# Nuclear charge and smoothing radius from two diverging Breit–Pauli energies

## Problem

Atomic units are used, with energies in hartree and lengths in bohr, and $\alpha$ is the fine-structure constant. One electron is bound to a fixed nucleus of unknown charge $Z$. The model has no radiative corrections, and its Coulomb singularity is smoothed over an unknown radius $\rho$:

$$V=-\frac Zs-\frac{Z\rho^2}{2s^3}-\frac{Z^2\rho^2}{2s^2},\qquad s=\sqrt{r^2+\rho^2}.$$

This potential tends to $-Z/r$ as $\rho\to0$. For every $\rho$, the Hamiltonian $H_0=p^2/2+V$ has the nodeless 1s ground state $\phi_0=Ne^{-Zs}$ with $E_0=-Z^2/2$. Angle brackets denote expectation values in the normalised $\phi_0$.

The Foldy–Wouthuysen expansion of the Dirac Hamiltonian at fixed $\rho$, with the rest energy removed, is taken as given: $H_0+\alpha^2H_4+\alpha^4H_6+\dots$ The spin–orbit terms vanish on s states, which leaves

$$H_4=-\frac{p^4}{8}+\frac{\nabla^2V}{8},$$

$$H_6=\frac{p^6}{16}+\frac{(\nabla V)^2}{8}+\frac{5}{128}[p^2,[p^2,V]]-\frac{3}{64}\{p^2,\nabla^2V\}.$$

Braces denote the anticommutator. The energy is $E_0+\alpha^2E_4+\alpha^4(A+B)+\dots$, with

$$E_4=\langle H_4\rangle,\qquad A=-\langle H_4GH_4\rangle,\qquad B=\langle H_6\rangle .$$

Here $G$ is the inverse of $H_0-E_0$ on the space orthogonal to $\phi_0$, and $G\phi_0=0$.

The following values were made for this exercise and rounded to whole hartrees, so each has an error of at most $\Delta$ = 0.5 hartree.

| Coefficient of $\alpha^4$ | Value (hartree) |
|---|---|
| second-order term $A$ | −80309 |
| first-order term $B$ | 80264 |

1. Isolate the divergence of $A$ as $\rho\to0$.
2. Show that $B$ cancels it, and find the remainder.
3. Infer $Z$ and $\rho$.
4. Derive how the data errors carry through, and identify the ion.

The sign $\simeq$ means that terms vanishing as $x=Z\rho\to0$ are dropped. The inversion treats such relations as equalities.

## Solution

### 1. The divergence of the second-order energy

Put $W=E_0-V$, so that $p^2\phi_0=2W\phi_0$. Applying $p^2$ once more gives

$$H_4\phi_0=-\tfrac12W^2\phi_0-\tfrac18(\nabla^2V)\phi_0-\tfrac12\nabla V\cdot\nabla\phi_0 .$$

For a smooth function $Q$,

$$(H_0-E_0)Q\phi_0=-\tfrac12(\nabla^2Q)\phi_0-\nabla Q\cdot\nabla\phi_0 .$$

The choice $Q=V/4$, which tends to $-Z/(4r)$, therefore absorbs the term in $\nabla^2V\to4\pi Z\delta(\mathbf r)$. Define $H_R$ by

$$H_4=H_R+\{H_0-E_0,Q\},\qquad H_R\phi_0=-\tfrac12W^2\phi_0-\tfrac14\nabla V\cdot\nabla\phi_0 .\tag{1}$$

The anticommutator has zero expectation value, so $E_4=\langle H_R\rangle$. The first-order wavefunction is

$$\phi_1=-GH_4\phi_0=-(Q-\langle Q\rangle)\phi_0-GH_R\phi_0 ,$$

and in the Coulomb limit it contains $+Z\phi_0/(4r)$. Inserting (1) into $A$ gives

$$A=-\langle H_RGH_R\rangle-2\langle QH_R\rangle+2\langle Q\rangle E_4-\langle Q(H_0-E_0)Q\rangle .\tag{2}$$

Two expectation values diverge as $\rho\to0$, because their integrands approach $r^{-4}$ and $r^{-3}$ at the origin:

$$S=\langle(\nabla V)^2\rangle,\qquad T=\langle V^3\rangle .$$

The finite limits needed are $\langle V\rangle\simeq-Z^2$, $\langle V^2\rangle\simeq2Z^4$, $\langle\nabla^2V\rangle\simeq4Z^4$ and $K=\int V^2(\nabla\phi_0)^2d^3r\simeq2Z^6$. Integration by parts also gives

$$J=\int V\phi_0\,\nabla V\cdot\nabla\phi_0\,d^3r=\langle V^2W\rangle-\tfrac12K\simeq-2Z^6-T .$$

**First term of (2).** In the Coulomb limit,

$$H_R\phi_0=\Big(-\frac{Z^4}{8}+\frac{Z^3}{2r}-\frac{Z^2}{4r^2}\Big)\phi_0,\qquad E_4\simeq-\frac{Z^4}{8}.$$

The equation $(H_0-E_0)\chi=-(H_R-E_4)\phi_0$ is solved by $\chi=-\tfrac12Z^2(\ln r)\,\phi_0$. An added multiple of $\phi_0$ does not affect the energy, which is finite:

$$-\langle H_RGH_R\rangle\simeq-\frac{Z^2}{2}\Big\langle\Big(\frac{Z^3}{2r}-\frac{Z^2}{4r^2}\Big)\ln r\Big\rangle=-\frac{Z^6}{4}.$$

**Remaining terms.** With $\langle VW^2\rangle\simeq\tfrac74Z^6+T$,

$$-2\langle QH_R\rangle=\tfrac14\langle VW^2\rangle+\tfrac18J\simeq\tfrac{3}{16}Z^6+\tfrac18T,$$

$$2\langle Q\rangle E_4\simeq\tfrac1{16}Z^6,\qquad\langle Q(H_0-E_0)Q\rangle=\tfrac12\langle(\nabla Q)^2\rangle=\tfrac1{32}S .$$

The multiples of $Z^6$ add to zero, so the divergence is isolated as one expectation value:

$$A\simeq-D,\qquad D=\Big\langle\frac{(\nabla V)^2}{32}-\frac{V^3}{8}\Big\rangle=\frac S{32}-\frac T8 .\tag{3}$$

### 2. Cancellation against the first-order term

Using $p^2\phi_0=2W\phi_0$ and integrating by parts,

$$\langle p^6\rangle=4S+8\langle W^3\rangle,\qquad\langle[p^2,[p^2,V]]\rangle=-4S,$$

$$\langle\{p^2,\nabla^2V\}\rangle=4\big(E_0\langle\nabla^2V\rangle+S+2J\big).$$

The coefficient of $S$ in $B$ is $\tfrac14+\tfrac18-\tfrac5{32}-\tfrac3{16}=\tfrac1{32}$. With $\langle W^3\rangle\simeq-\tfrac{19}{8}Z^6-T$,

$$B=\frac S{32}+\frac12\langle W^3\rangle-\frac3{16}E_0\langle\nabla^2V\rangle-\frac38J\simeq D-\frac{Z^6}{16}.\tag{4}$$

Both $S$ and $T$ cancel between (3) and (4):

$$\boxed{\Sigma=A+B\simeq-\frac{Z^6}{16}}\tag{5}$$

This is the $\alpha^4$ coefficient of the Dirac 1s energy for a point nucleus with $Z\alpha<1$,

$$\frac{\sqrt{1-Z^2\alpha^2}-1}{\alpha^2}=-\frac{Z^2}{2}-\frac{Z^4}{8}\alpha^2-\frac{Z^6}{16}\alpha^4-\dots$$

### 3. Inversion

The sum fixes $Z$, and the radius must come from $D$. Put $r=\rho t$ and $w=\sqrt{1+t^2}$. Since $N^2=(Z^3/\pi)[1+O(x^2)]$,

$$S\simeq\frac{4Z^6}{x}\int_0^\infty\frac{t^4}{w^6}\Big(1+\frac{3}{2w^2}+\frac xw\Big)^2e^{-2xw}\,dt,$$

$$T\simeq-4Z^6\int_0^\infty\frac{t^2}{w^3}\Big(1+\frac1{2w^2}+\frac{x}{2w}\Big)^3e^{-2xw}\,dt .$$

Split each range at $t=L$, with $1\ll L\ll1/x$. Below $L$, expand in $x$ and substitute $t=\tan\theta$. Above $L$, expand in $1/t$, which gives exponential integrals. The dependence on $L$ cancels, and with Euler's constant $\gamma$,

$$\frac S{Z^6}\simeq\frac{315\pi}{256\,x}+8(\ln x+\gamma)-\frac{92}{105},\qquad\frac T{Z^6}\simeq4(\ln x+\gamma)+\frac{164}{105}.$$

Hence $D\simeq Z^6d(x)$, where

$$d(x)=\frac ax-\frac{\ln x+\gamma}{4}-\frac{187}{840},\qquad a=\frac{315\pi}{8192}.\tag{6}$$

The second-order energy thus has both a $1/\rho$ and a logarithmic divergence. Equations (3), (5) and (6) invert to

$$Z=(-16\Sigma)^{1/6},\qquad d(x)=\frac{A}{16\Sigma},\qquad\rho=\frac xZ .\tag{7}$$

The root $x$ is unique because $d'(x)=-a/x^2-1/(4x)<0$.

The plot below shows $d(x)\simeq-A/Z^6$ from (6), its leading term $a/x$ and the rest $d-a/x$, with a point where $d$ equals the value $A/(16\Sigma)$ of the data. At this point the $1/x$ divergence dominates, and the logarithm and the constant are only a small correction. Both parts exceed the remainder $-\Sigma/Z^6\simeq1/16$, which survives the cancellation and does not depend on $x$.

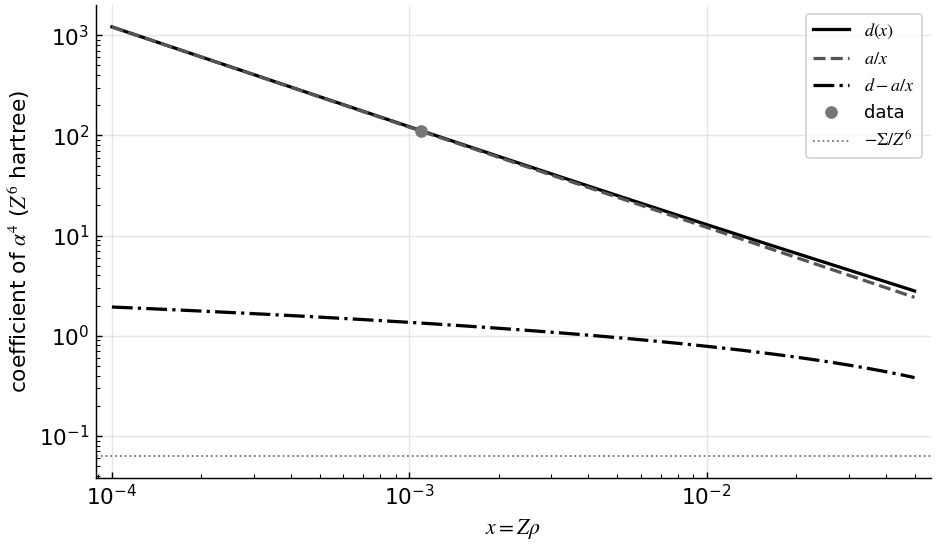

The data give $\Sigma$ = -45 hartree and $d$ = 111.5, so $x$ = 0.00110. The inferred parameters are

**$Z$ = 2.994 and $\rho$ = 3.66 × 10⁻⁴ bohr.**

### 4. Propagation of errors

Define the logarithmic slope

$$\kappa=-\frac{x\,d'(x)}{d(x)}=\frac{a/x+1/4}{d(x)},$$

which equals 0.990 at the root. To first order in the data errors $\delta A$ and $\delta B$, logarithmic differentiation of (7) gives

$$\frac{\delta Z}{Z}=\frac{\delta A+\delta B}{6\Sigma},\qquad-\kappa\frac{\delta x}{x}=\frac{\delta A}{A}-6\frac{\delta Z}{Z}.$$

Since $\delta\rho/\rho=\delta x/x-\delta Z/Z$,

$$\frac{\delta\rho}{\rho}=\Big(\frac6\kappa-1\Big)\frac{\delta Z}{Z}-\frac{\delta A}{\kappa A}.\tag{8}$$

For $|\delta A|,|\delta B|\le\Delta$ the first-order bounds are

$$\frac{|\delta Z|}{Z}\le\frac{\Delta}{3|\Sigma|},\qquad\frac{|\delta\rho|}{\rho}\le\Big(\frac6\kappa-1\Big)\frac{\Delta}{3|\Sigma|}+\frac{\Delta}{\kappa|A|}.$$

The charge is therefore uncertain by 0.011. The two contributions to the relative error of $\rho$ are 0.019 and 6.3 × 10⁻⁶, so the error inherited from $Z$ dominates. Together they amount to 6.9 × 10⁻⁶ bohr.

**Cost of the cancellation.** If each datum instead has a relative error of at most $\varepsilon$, then

$$\frac{|\delta Z|}{Z}\le\varepsilon\,\frac{|A|+|B|}{6|\Sigma|}=\varepsilon\,\frac{32d-1}{6}.$$

The amplification factor is 595 here, and it grows as $16a/(3Z\rho)$ when $\rho\to0$. At fixed relative precision, a smaller smoothing radius thus determines the charge less well.

**The ion.** By (7), $Z$ is monotonic in $\Sigma$, so the interval $\Sigma\pm2\Delta$ confines it between 2.983 and 3.005. This range contains one integer, $Z=3$, and the ion is **Li²⁺**. Equation (5) then gives $\Sigma$ = -45.56 hartree, within $2\Delta$ of the sum of the data. The corresponding energy $\alpha^4\Sigma$ is −3.52 × 10⁻⁶ eV.

**The radius at integer charge.** With $Z=3$ fixed, equation (4) alone determines the radius:

$$d(x)=\frac B{Z^6}+\frac1{16},\qquad\frac{|\delta\rho|}{\rho}\le\frac{\Delta}{\kappa Z^6d}.$$

The smoothing radius of the model is then

**$\rho$ = 3.69999 × 10⁻⁴ bohr, with an error of at most 2.3 × 10⁻⁹ bohr.**

At these parameters, direct quadrature of $\langle H_6\rangle$ with the smoothed $V$ and $\phi_0$ differs from $Z^6(d-1/16)$ by 0.06 hartree. The terms dropped from $B$ are therefore smaller than its rounding bound $\Delta$.

The data were made from (3), (4) and (6) with $Z=3$ and an assumed radius of 3.7 × 10⁻⁴ bohr, which lies within the error bounds of both determinations.